# Strain laws of 111 and 100 fibre-textured cubic films

## Question

A gold electrode film consists of cubic crystallites that share the crystal direction $\mathbf N$ along the film normal and differ by rotations about it. The film carries the equibiaxial in-plane stress $s$, and its top face is free. Diffraction measures the lattice strain $e(\psi)=(d_\psi-d_0)/d_0$ along a scattering vector tilted by $\psi$ from the normal. Show that

$$e_{111}(\psi)=s\left[\frac{2s_{11}+4s_{12}-s_{44}}{3}+\frac{s_{44}}{2}\sin^2\psi\right],$$

$$e_{100}(\psi)=s\left[2s_{12}+(s_{11}-s_{12})\sin^2\psi\right].$$

(a) Derive both laws from a prescribed stress. (b) Derive them again from a prescribed in-plane strain. (c) State what each route assumes. (d) Evaluate the 111 law for gold.

**Conventions.** Tensile stress and expansion are positive. The compliances $s_{ij}$ and stiffnesses $C_{ij}$ refer to the cube axes and to engineering shear, so that $2\varepsilon_{23}=s_{44}\sigma_{23}$. The unit vector $\mathbf n$ lies along the scattering vector, and $\mathbf n\cdot\mathbf N=\cos\psi$. To first order in strain, the planes normal to $\mathbf n$ change their spacing by the fraction $e=\sum_{ij}n_i\varepsilon_{ij}n_j$.

## (a) First derivation: project the compliance law

Let every crystallite carry the same stress. In its cube axes this stress is

$$\sigma_{ij}=s(\delta_{ij}-N_iN_j),\qquad \sum_i\sigma_{ii}=2s .$$

Hooke's law for a cubic crystal reads

$$\varepsilon_{11}=s_{11}\sigma_{11}+s_{12}(\sigma_{22}+\sigma_{33}),\qquad \varepsilon_{12}=\tfrac12 s_{44}\sigma_{12},$$

with the other components given by permuting the axes. Define $s_0=s_{11}-s_{12}-\tfrac12 s_{44}$. Both equations then combine into

$$\varepsilon_{ij}=s_{12}\,\delta_{ij}\sum_k\sigma_{kk}+\tfrac12 s_{44}\,\sigma_{ij}+s_0\,\delta_{ij}\,\sigma_{ii}\quad(\text{no sum over } i).$$

For $i=j$ the coefficient of $\sigma_{ii}$ is $s_{12}+\tfrac12s_{44}+s_0=s_{11}$, as required.

Projection on $\mathbf n$ needs two sums:

$$\sum_{ij}n_i\sigma_{ij}n_j=s(1-\cos^2\psi)=s\sin^2\psi,$$

$$\sum_i n_i^2\sigma_{ii}=s\left(1-\sum_i n_i^2N_i^2\right).$$

Hence, for any fibre axis,

$$e(\mathbf n)=s\left[2s_{12}+\tfrac12 s_{44}\sin^2\psi+s_0\left(1-\sum_i n_i^2N_i^2\right)\right].$$

**111 fibre.** Here $N_i^2=\tfrac13$, so $\sum_i n_i^2N_i^2=\tfrac13$ for every $\mathbf n$. The part independent of $\psi$ is

$$2s_{12}+\tfrac23 s_0=\frac{2s_{11}+4s_{12}-s_{44}}{3},$$

and the coefficient of $\sin^2\psi$ is $\tfrac12s_{44}$. This is the first law.

**100 fibre.** Take $\mathbf N$ along the third cube axis. Then $\sum_i n_i^2N_i^2=n_3^2=\cos^2\psi$, and the last bracket equals $\sin^2\psi$. The coefficient of $\sin^2\psi$ is $\tfrac12s_{44}+s_0=s_{11}-s_{12}$. This is the second law.

**The role of the axis.** In both cases the azimuth of $\mathbf n$ about $\mathbf N$ drops out. For $\mathbf N=[110]/\sqrt2$ it does not: the in-plane directions $[001]$ and $[1\bar10]$ give $\sum_i n_i^2N_i^2=0$ and $\tfrac12$, so their strains differ by $\tfrac12 s\,s_0$. The linear laws thus follow from the choice of axis and do not require $s_0=0$, the condition of elastic isotropy.

## (b) Second derivation: symmetry and minimum energy

Now let every crystallite have the same isotropic in-plane strain $\varepsilon_p$. The strain $\varepsilon_n$ along $\mathbf N$ and the two shears between $\mathbf N$ and the film plane are free. Zero traction on planes parallel to the surface means that the energy density $W$ is stationary in these three components. Since $W$ is positive definite, the stationary point is a unique minimum.

**Form of the strain.** A rotation about $\mathbf N$ by 120° for $[111]$, or by 90° for $[001]$, leaves both $W$ and the imposed strain unchanged. The unique minimum must therefore be unchanged too. The two free shears form a vector in the film plane, and such a rotation preserves no in-plane vector except zero. The shears vanish, so that

$$e(\psi)=\varepsilon_n\cos^2\psi+\varepsilon_p\sin^2\psi=\varepsilon_n+(\varepsilon_p-\varepsilon_n)\sin^2\psi .$$

Linearity is now established, and two constants remain to be found.

**Equations for the constants.** The stress has the same rotational symmetry. If its two in-plane principal values differed, the rotation would have to map each principal line onto itself, which neither 120° nor 90° does. The in-plane stress is thus isotropic, with value $s$. From $dW=\sum_{ij}\sigma_{ij}\,d\varepsilon_{ij}$ follow

$$\frac{\partial W}{\partial\varepsilon_n}=0,\qquad \frac{\partial W}{\partial\varepsilon_p}=2s .$$

The cubic energy density is

$$W=\tfrac12C_{11}\sum_i\varepsilon_{ii}^2+C_{12}\sum_{i<j}\varepsilon_{ii}\varepsilon_{jj}+2C_{44}\sum_{i<j}\varepsilon_{ij}^2 .$$

**111 fibre.** In the cube axes each diagonal strain is $(2\varepsilon_p+\varepsilon_n)/3$ and each off-diagonal strain is $(\varepsilon_n-\varepsilon_p)/3$. Therefore

$$W=\tfrac16(C_{11}+2C_{12})(2\varepsilon_p+\varepsilon_n)^2+\tfrac23C_{44}(\varepsilon_p-\varepsilon_n)^2 .$$

The two conditions become

$$\tfrac13(C_{11}+2C_{12})(2\varepsilon_p+\varepsilon_n)-\tfrac43C_{44}(\varepsilon_p-\varepsilon_n)=0,$$

$$\tfrac23(C_{11}+2C_{12})(2\varepsilon_p+\varepsilon_n)+\tfrac43C_{44}(\varepsilon_p-\varepsilon_n)=2s .$$

Their sum gives $2\varepsilon_p+\varepsilon_n=2s/(C_{11}+2C_{12})$. The first condition then gives $\varepsilon_p-\varepsilon_n=s/(2C_{44})$. Since $3\varepsilon_n=(2\varepsilon_p+\varepsilon_n)-2(\varepsilon_p-\varepsilon_n)$,

$$\varepsilon_n=\frac s3\left[\frac{2}{C_{11}+2C_{12}}-\frac1{C_{44}}\right].$$

**100 fibre.** The strain is diagonal with entries $\varepsilon_p,\varepsilon_p,\varepsilon_n$, and

$$W=\tfrac12C_{11}(2\varepsilon_p^2+\varepsilon_n^2)+C_{12}(\varepsilon_p^2+2\varepsilon_p\varepsilon_n).$$

The conditions are

$$C_{11}\varepsilon_n+2C_{12}\varepsilon_p=0,\qquad (C_{11}+C_{12})\varepsilon_p+C_{12}\varepsilon_n=s .$$

Subtracting the first from the second gives $\varepsilon_p-\varepsilon_n=s/(C_{11}-C_{12})$. Inserting this in the first gives

$$\varepsilon_n=-\frac{2C_{12}\,s}{(C_{11}-C_{12})(C_{11}+2C_{12})}.$$

**Return to compliances.** Equal strain along all three cube axes, the strain $(\varepsilon,-\varepsilon,0)$, and a single shear give in turn

$$s_{11}+2s_{12}=\frac1{C_{11}+2C_{12}},\quad s_{11}-s_{12}=\frac1{C_{11}-C_{12}},\quad s_{44}=\frac1{C_{44}} .$$

The difference of the first two relations yields $s_{12}=-C_{12}/[(C_{11}-C_{12})(C_{11}+2C_{12})]$. With these relations the constants become

| Fibre | $\varepsilon_n/s$ | $(\varepsilon_p-\varepsilon_n)/s$ |
|---|---|---|
| 111 | $(2s_{11}+4s_{12}-s_{44})/3$ | $s_{44}/2$ |
| 100 | $2s_{12}$ | $s_{11}-s_{12}$ |

Both laws are recovered.

## (c) What each route assumes

**Common premises.** The crystallites are cubic, linearly elastic and perfectly aligned along $\mathbf N$. Strains are small, and all crystallites share one stress-free spacing $d_0$ for a given reflection. No premise concerns the distribution of azimuths about $\mathbf N$.

**Route (a)** assumes that the stress is the same in every crystallite. It does not assume that neighbouring crystallites fit together after straining.

**Route (b)** assumes that the in-plane strain is the same and isotropic in every crystallite, that planes parallel to the surface carry no traction, and that $W$ is positive definite. It does not assume that the stress is equal in different crystallites.

**Why the two agree.** Route (a) yields a strain that depends on $\psi$ alone, so the strain tensor in film axes is the same in all crystallites. One linear displacement field then serves the whole film and is continuous across every grain boundary. The uniform stress satisfies equilibrium and gives continuous tractions. For a film with traction-free faces and edges loaded by the normal traction $s$, this field solves the elastic problem of the bonded polycrystal. The laws are exact in this sense: no average over crystallites has been approximated.

## (d) The 111-textured gold electrode

The crystallites are assigned the room-temperature constants of bulk gold: $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa (compiled values, D. N. Blaschke). The relations in (b) give $s_{11}=$ 0.0233 GPa⁻¹, $s_{12}=$ −0.0107 GPa⁻¹ and $s_{44}=$ 0.0238 GPa⁻¹. The film stress is given as $s=$ 200 MPa.

For a reflection $hkl$ in a crystallite with $\mathbf N=[111]/\sqrt3$,

$$\sin^2\psi=1-\frac{(h+k+l)^2}{3(h^2+k^2+l^2)} .$$

| Reflection | $\sin^2\psi$ | $\psi$ (degrees) | $10^3e$ |
|---|---|---|---|
| $111$ | 0 | 0 | −1.33 |
| $311$ | 8/33 | 29.5 | −0.753 |
| $220$ | 1/3 | 35.3 | −0.536 |
| $200$ | 2/3 | 54.7 | 0.257 |
| $11\bar1$ | 8/9 | 70.5 | 0.786 |

All five reflections lie on one line in $\sin^2\psi$. The strain changes sign between the tilts of $220$ and $200$, at

$$\sin^2\psi_0=\frac23\left(1-\frac{2C_{44}}{C_{11}+2C_{12}}\right),$$

which gives $\psi_0=$ 48.4°.

**Stress from two spacings.** The planes $111$ and $11\bar1$ share the same $d_0$. Subtracting their strains removes the constant term, and

$$s=\frac94\,C_{44}\,\frac{d_{11\bar1}-d_{111}}{d_0} .$$

**Consequence of using the wrong texture law.** The slopes of the 100 and 111 laws at equal stress have the ratio

$$A=\frac{s_{11}-s_{12}}{s_{44}/2}=\frac{2C_{44}}{C_{11}-C_{12}} ,$$

which is 2.85 for these constants. Reading the slope of the 111 film with the 100 law would return $s/A=$ 70.1 MPa instead of 200 MPa.

At equal stress, the strain of a 100 fibre rises 2.85 times as steeply with $\sin^2\psi$ as that of a 111 fibre. Both laws are plotted for the gold constants above and $s=$ 200 MPa. The lines cross at $\sin^2\psi=2/3$, with the 100 strain lower at smaller tilts and higher at larger ones.

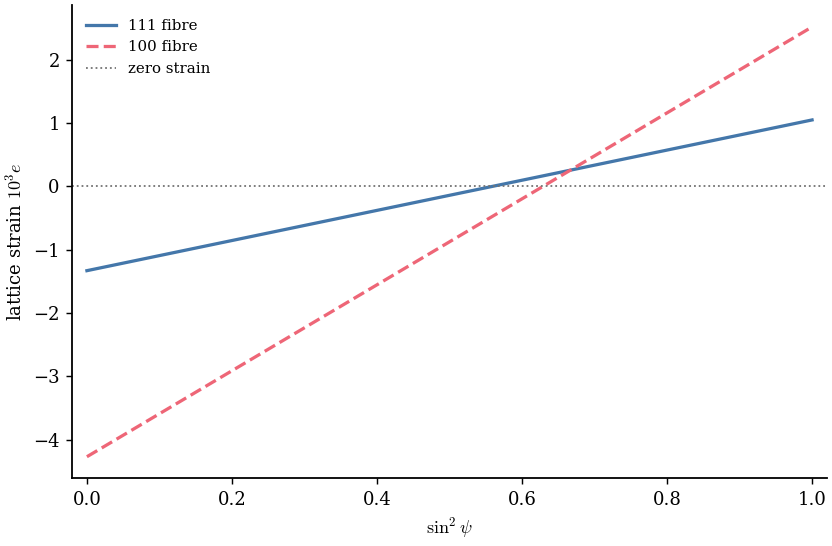

